# The stress history of a patch beside the clamp

An alumina film 100 nm thick covers a long window 1 mm wide and is clamped along its edges. It starts flat, with a tensile stress of 400 MPa across the width. Gas is then let in on one side, and the film bulges. The curves come from a linear elastic model with a perfectly rigid clamp and typical values for alumina. Positive stress is tension.

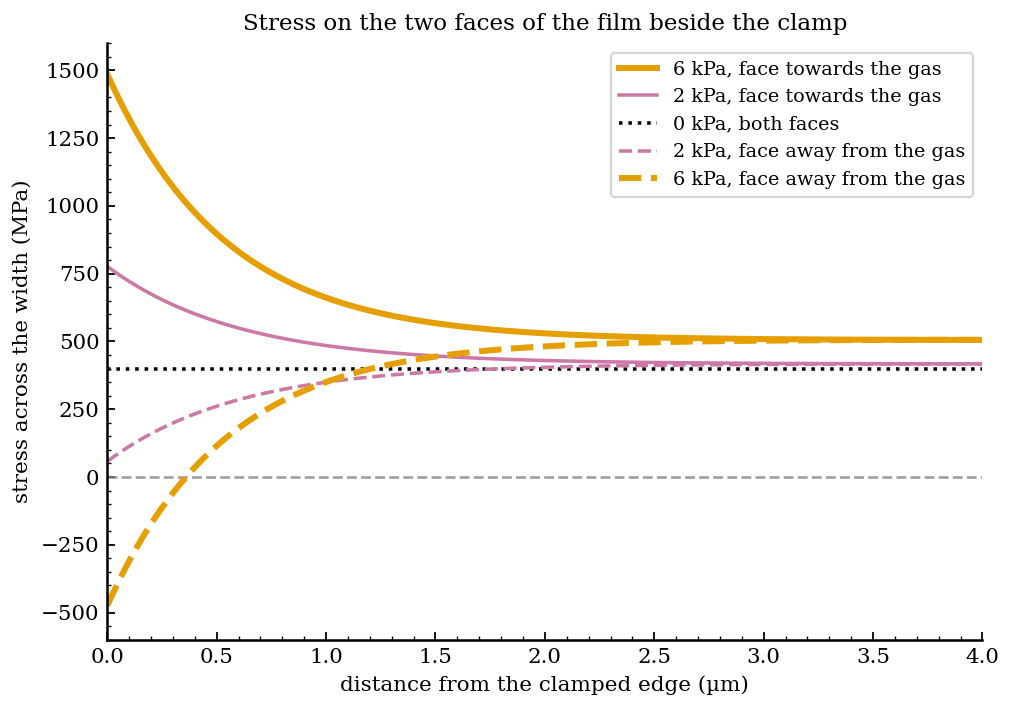

## Exercise

Follow a small patch of surface on the face *away* from the gas. It is chosen so that its stress at 6 kPa equals its stress before any gas was let in.

1. How far from the clamp is the patch, and what was its stress at 2 kPa?
2. At each pressure, split the patch's change in stress into a stretching part, shared by both faces, and a bending part, opposite on the two faces.
3. Explain the patch's history from the way each part grows. The centre of the film rises by 6.0 µm at 2 kPa and by 14.8 µm at 6 kPa. Bending stress near the clamp varies with distance $d$ nearly as $(p/\sqrt{\sigma})\,e^{-kd}$, where $p$ is the pressure, $\sigma$ the mean stress of the two faces, and $1/k$ is 0.60 µm at 2 kPa and 0.55 µm at 6 kPa.

## Solution

**1.** The thick dashed curve meets the dotted line at $d\approx1.2$ µm. Straight below that crossing, the thin dashed curve gives about 370 MPa. The patch has lost some 30 MPa of tension and then regained it.

**2.** At the same distance, read the solid curves too. The mean of the two faces gives the stretching, and half their difference gives the bending.

| | Gas side (MPa) | Patch (MPa) | Mean (MPa) | Half difference (MPa) |
|---|---:|---:|---:|---:|
| 2 kPa | 465 | 370 | 418 | 48 |
| 6 kPa | 615 | 400 | 508 | 108 |

Measured from 400 MPa, the patch changes by $+18-48=-30$ MPa at 2 kPa and by $+108-108=0$ at 6 kPa.

**3.** Stretching comes from the extra length of the bulged profile, which grows as the square of the deflection. The expected factor is $(14.8/6.0)^2\approx6.1$, and the table gives $108/18=6$.

Bending grows much less. Tripling the pressure multiplies it by

$$
3\sqrt{\frac{418}{508}}\;e^{-1.2/0.55+1.2/0.60}\approx2.7\times0.83\approx2.3,
$$

close to the $108/48\approx2.3$ from the table. The added tension limits the bending stress at the clamp and also squeezes the bent zone closer to it.

So bending wins early and the patch loses tension; stretching then catches up. Where the two dashed curves cross lies another patch, with equal stress at 2 and 6 kPa. Between that crossing and the clamp, bending gains more than stretching does from 2 to 6 kPa. The patches there carry less tension at 6 kPa, and those nearest the edge end up in compression.